## Cancelled modes of the anisotropic Kuramoto–Sivashinsky equation

### Premises and conventions

The height $h(x,y,t)$ of an eroded surface is measured along the outward normal of its mean plane. The ion beam lies in the $xz$ plane. In a frame that moves with the mean surface and with any uniform lateral drift of the pattern, let $h$ obey

$$
h_t=-S_xh_{xx}-S_yh_{yy}-B\nabla^4h+\frac{L_x}{2}h_x^2+\frac{L_y}{2}h_y^2 ,\qquad B>0 .
$$

Subscripts on $h$ denote derivatives, and $\nabla^4=(\partial_x^2+\partial_y^2)^2$. All coefficients are real constants. With this sign convention a positive $S_x$ or $S_y$ destabilises the flat surface. The remaining premise is

$$
L_xL_y<0 .
$$

**Result.** Let $\varphi$ be the angle between a wavevector and the $x$ axis. For any height profile whose wavevectors all lie along one of the two directions

$$
\tan\varphi=\pm\sqrt{-\frac{L_x}{L_y}},
$$

the nonlinear terms cancel identically. Such waves grow exponentially without saturation if

$$
S_x|L_y|+S_y|L_x|>0
$$

and their wavenumber $k$ satisfies $0<k<k_c$, where

$$
k_c^2=\frac{S_x|L_y|+S_y|L_x|}{B\,(|L_x|+|L_y|)} .
$$

### Step 1: reduction to one direction

A profile whose wavevectors are all parallel depends on a single coordinate:

$$
h(x,y,t)=f(u,t),\qquad u=x\cos\varphi+y\sin\varphi .
$$

The chain rule gives $h_x=f_u\cos\varphi$ and $h_y=f_u\sin\varphi$. Each further derivative adds one more factor of the same kind, so

$$
h_{xx}=f_{uu}\cos^2\varphi,\qquad h_{yy}=f_{uu}\sin^2\varphi,\qquad
\nabla^4h=(\cos^2\varphi+\sin^2\varphi)^2f_{uuuu}=f_{uuuu}.
$$

Substitution turns the equation of motion into

$$
f_t=-S(\varphi)f_{uu}-Bf_{uuuu}+\frac{\Lambda(\varphi)}{2}f_u^2,
$$

with

$$
S(\varphi)=S_x\cos^2\varphi+S_y\sin^2\varphi,\qquad
\Lambda(\varphi)=L_x\cos^2\varphi+L_y\sin^2\varphi .
$$

For $\Lambda\neq0$ a single wave does not remain a single wave. With $f=A\cos ku$ the nonlinear term is

$$
\frac{\Lambda}{2}f_u^2=\frac{\Lambda A^2k^2}{4}\,(1-\cos 2ku),
$$

which shifts the mean height and drives the second harmonic.

### Step 2: the directions of cancellation

For a profile that is not flat, $f_u^2$ is not identically zero. The nonlinear term therefore vanishes everywhere if and only if $\Lambda(\varphi)=0$. The choice $\cos\varphi=0$ would give $\Lambda=L_y\neq0$, so one may divide by $\cos^2\varphi$:

$$
L_x+L_y\tan^2\varphi=0\quad\Longrightarrow\quad \tan^2\varphi=-\frac{L_x}{L_y}=\frac{|L_x|}{|L_y|}.
$$

The last equality uses $L_xL_y<0$, which also makes the right side positive. There are thus two directions, mirror images of each other in the $x$ axis. From $\cos^2\varphi=1/(1+\tan^2\varphi)$,

$$
\cos^2\varphi=\frac{|L_y|}{|L_x|+|L_y|},\qquad
\sin^2\varphi=\frac{|L_x|}{|L_x|+|L_y|}.
$$

### Step 3: growth of the cancelled waves

Along either direction the equation of motion is now linear, whatever the amplitude:

$$
f_t=-S_*f_{uu}-Bf_{uuuu},\qquad
S_*=\frac{S_x|L_y|+S_y|L_x|}{|L_x|+|L_y|}.
$$

The weights in $S_*$ are crossed: $S_x$ is multiplied by $|L_y|$ and $S_y$ by $|L_x|$. This follows from the expressions for $\cos^2\varphi$ and $\sin^2\varphi$.

For a wave $f=A(t)\cos(ku+\delta)$ with constant phase $\delta$, two derivatives in $u$ give a factor $-k^2$ and four give $k^4$. Hence

$$
\dot A=\sigma(k)A,\qquad \sigma(k)=S_*k^2-Bk^4,\qquad A(t)=A(0)\,e^{\sigma(k)t}.
$$

Since $\sigma=k^2(S_*-Bk^2)$ and $B>0$, there are two cases.

- If $S_*\le0$, then $\sigma<0$ for every $k>0$, and all cancelled waves decay.
- If $S_*>0$, then $\sigma>0$ for $0<k<k_c=\sqrt{S_*/B}$, and the waves in this band grow.

The denominator of $S_*$ is positive, so $S_*>0$ is the condition $S_x|L_y|+S_y|L_x|>0$. One of the two coefficients $S_x$, $S_y$ may be negative without closing the band.

The fastest wave follows from $d\sigma/d(k^2)=S_*-2Bk^2=0$. Because $\sigma$ is a downward parabola in $k^2$, this is its maximum:

$$
k_m=\sqrt{\frac{S_*}{2B}},\qquad \sigma_m=\frac{S_*^2}{4B}.
$$

### Step 4: absence of saturation

Several parallel waves may be present together. Let $f$ be a finite sum of waves with different wavenumbers $k_j$, all multiples of a common one, and with amplitudes $A_j$. The equation for $f$ is linear, so every amplitude evolves independently. The mean of a product of two different waves over the common period is zero, and the mean of $\cos^2$ is $1/2$. The mean square height is therefore

$$
\langle f^2\rangle=\frac12\sum_jA_j(0)^2e^{2\sigma(k_j)t}.
$$

If one wave with $0<k_j<k_c$ has a nonzero initial amplitude, this sum exceeds a growing exponential and has no upper bound. No term of the equation limits the growth.

### Step 5: the role of parallel alignment

To see where the alignment of the wavevectors enters, introduce the coordinate along the ridges, $w=-x\sin\varphi+y\cos\varphi$. Then

$$
h_x=h_u\cos\varphi-h_w\sin\varphi,\qquad h_y=h_u\sin\varphi+h_w\cos\varphi .
$$

For a general surface $h(u,w,t)$ and a cancelling angle $\varphi$, the coefficient of $h_u^2$ is $\Lambda/2=0$. The coefficient of $h_w^2$ is half of $L_x\sin^2\varphi+L_y\cos^2\varphi=L_x+L_y-\Lambda=L_x+L_y$. The nonlinear terms become

$$
\frac{L_x}{2}h_x^2+\frac{L_y}{2}h_y^2
=h_w\left[(L_y-L_x)\sin\varphi\cos\varphi\;h_u+\frac{L_x+L_y}{2}\,h_w\right].
$$

The whole nonlinearity carries a factor $h_w$, the slope along the ridges. It vanishes for straight ridges of any cross-section, and ridges that start straight have a solution in which they stay straight. A perturbation that varies along the ridges has $h_w\ne0$ and brings the nonlinear terms back.

In particular, the two cancelled families interact. Let $h=f(u)+g(v)$ with $v=x\cos\varphi-y\sin\varphi$. The squares of $f_u$ and $g_v$ drop out, but the cross term remains:

$$
\frac{L_x}{2}h_x^2+\frac{L_y}{2}h_y^2=(L_x\cos^2\varphi-L_y\sin^2\varphi)f_ug_v=2L_x\cos^2\varphi\;f_ug_v .
$$

The last step uses $L_y\sin^2\varphi=-L_x\cos^2\varphi$. Unsaturated growth is thus established for one family at a time.

### Numerical illustration: a carbon hard mask under xenon ions

Consider a model graphitic carbon hard mask under Xe$^+$ ions of 5000 eV, incident at $\theta$ = 60° from the mean surface normal. The nonlinear coefficients follow from the slope dependence of the erosion rate.

Let $J$ be the ion flux through a plane perpendicular to the beam, $n$ the atomic density of the film and $Y$ the sputtering yield as a function of the cosine $c$ of the local incidence angle. The beam travels along $(\sin\theta,0,-\cos\theta)$. A facet with slopes $p=h_x$ and $q=h_y$ then has

$$
c=\frac{\cos\theta+p\sin\theta}{\sqrt{1+p^2+q^2}} .
$$

It recedes along its normal at the speed $JcY(c)/n$. The vertical speed is larger by the factor $\sqrt{1+p^2+q^2}$, so

$$
h_t=-\frac Jn\,Y(c)\,(\cos\theta+p\sin\theta).
$$

To second order in the slopes, $c=\cos\theta+p\sin\theta-\tfrac12(p^2+q^2)\cos\theta$. The constant and the term linear in $p$ are removed by the moving frame. With $Y'$ and $Y''$ the derivatives with respect to $c$ at $c=\cos\theta$, the quadratic terms give

$$
L_x=-\frac Jn\left[\cos\theta\sin^2\theta\;Y''+(2\sin^2\theta-\cos^2\theta)\,Y'\right],\qquad
L_y=\frac Jn\cos^2\theta\;Y' .
$$

The assumed yield is $Y=Y_0\,c^{-m}\exp[-b(1/c-1)]$, with assumed parameters $m$ = 2 and $b$ = 0.5 for this ion energy. Its derivatives are

$$
\frac{Y'}{Y}=\frac{b}{c^2}-\frac mc,\qquad
\frac{Y''}{Y}=\left(\frac{Y'}{Y}\right)^2+\frac{m}{c^2}-\frac{2b}{c^3}.
$$

In units of $JY(\cos\theta)/n$ this gives $L_x$ = 1 and $L_y$ = −0.500. The signs are opposite, as the result requires. The common unit cancels from $\varphi$ and from $S_*$, and the wavevectors of the cancelled waves lie at

$$
\varphi=\pm\arctan\sqrt{-L_x/L_y},
$$

that is, at ±54.7° from the $x$ axis.

The linear coefficients are assumed to be $S_x$ = −0.1 nm²/s, $S_y$ = 0.2 nm²/s and $B$ = 4 nm⁴/s. Waves along $x$ alone are then linearly stable. The weighted coefficient is nevertheless positive, $S_*$ = 0.100 nm²/s, so cancelled waves grow if their wavelength exceeds $2\pi/k_c$ = 39.7 nm. The fastest has the wavelength $2\pi/k_m$ = 56.2 nm and the growth rate $\sigma_m$ = 6.25 × 10⁻⁴ s⁻¹.

Does the nonlinearity cancel in a direction in which the flat surface is unstable? The plot shows $S(\varphi)/S_y$ and $\Lambda(\varphi)/L_x$ against the wavevector angle, with $\theta$ = 60°, $m$ = 2, $b$ = 0.5, $S_x$ = −0.1 nm²/s and $S_y$ = 0.2 nm²/s held fixed. It does: $S$ becomes positive above 35.3°, and $\Lambda$ passes through zero at 54.7°, inside the unstable range.

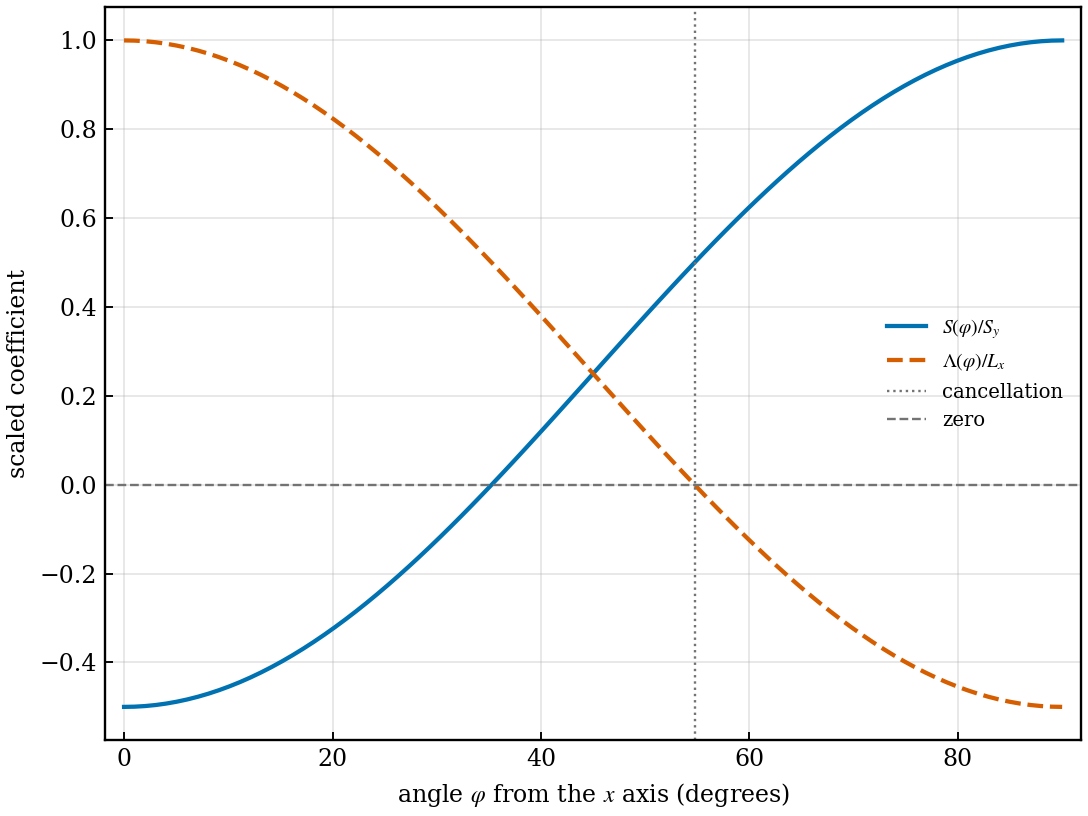

The coefficients $L_x$ and $L_y$ came from an expansion in small slopes, so the illustration is confined to slopes up to an assumed limit $s_{\max}$ = 0.1. A wave of amplitude $A$ has the largest slope $k_mA$. From an assumed initial amplitude $A_0$ = 0.1 nm, the limit is reached after

$$
t=\frac{1}{\sigma_m}\ln\frac{s_{\max}}{k_mA_0},
$$

which is 3510 s. The amplitude is then 0.894 nm, and up to this time the growth is purely exponential in the model. These values describe the model film with its assumed coefficients.